An n-type silicon channel carries its current along [110] at 300 K. You can apply 1.4 GPa of tension in any direction between [001] and [110], and electron mobility must rise by at least 20 %. Choose the stress angle $\theta$, and state how much misalignment it tolerates. The curves come from a deformation-potential model in which stress moves electrons between valleys but leaves their masses unchanged.

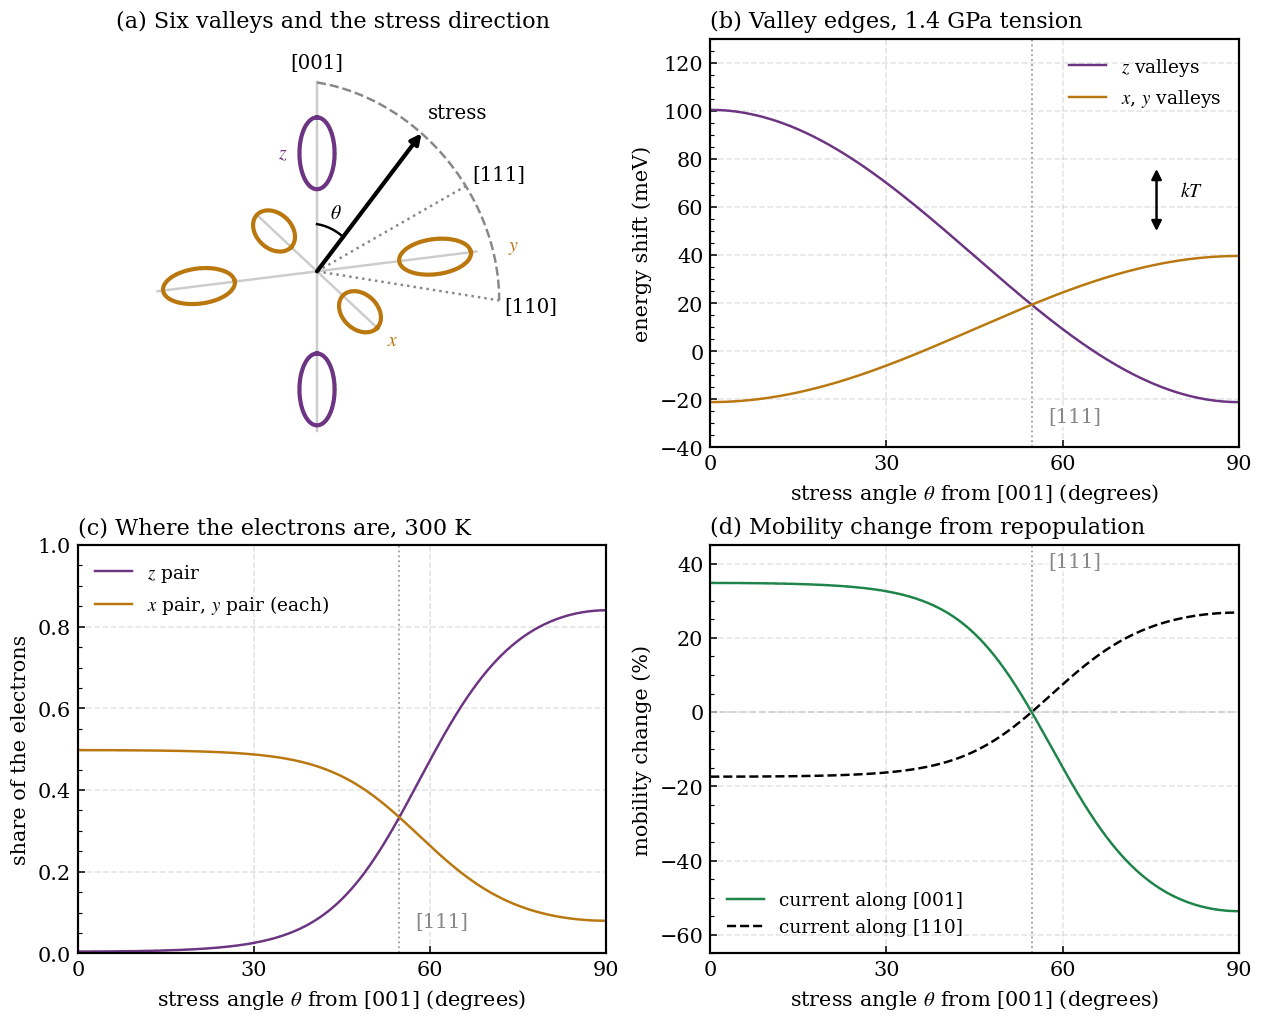

**Panel (a): which valleys do you want filled?** An electron is heavy along the long axis of its valley and light across it. A [110] current runs straight across the purple $z$ valleys, so all their electrons respond with the light mass. The orange valleys lie obliquely to the current and respond less well. The design goal is therefore to fill the $z$ pair.

**Panel (b): which stress lowers them?** The purple edge is the lower one only to the right of [111]. The gap there is widest at $\theta = 90^\circ$, at about 61 meV.

**Panel (c): is that gap wide enough?** With $kT \approx 26$ meV, the $z$ pair holds $e^{61/26} \approx 10.4$ times as many electrons as the $x$ pair or the $y$ pair. Its share is $10.4/(10.4+1+1)$; check your result against the right-hand end of the purple curve. The remaining electrons are still in the orange valleys, so some possible gain is unused.

**Panel (d): does the channel meet the target?** Follow the dashed curve. It passes +20 % near $71^\circ$ and is still rising, ever more gently, up to $90^\circ$.

**Choice:** pull along [110], parallel to the current. The margin is about 7 percentage points of mobility, or about $19^\circ$ of tilt towards [001]. Because the curve is flat at $90^\circ$, the first few degrees of tilt cost almost nothing.

This margin counts repopulation alone. In real silicon, [110] tension also shears the crystal and changes the masses, so that effect must be added before the design is final.

Cost: a run of the calculation behind this needed 0.09 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
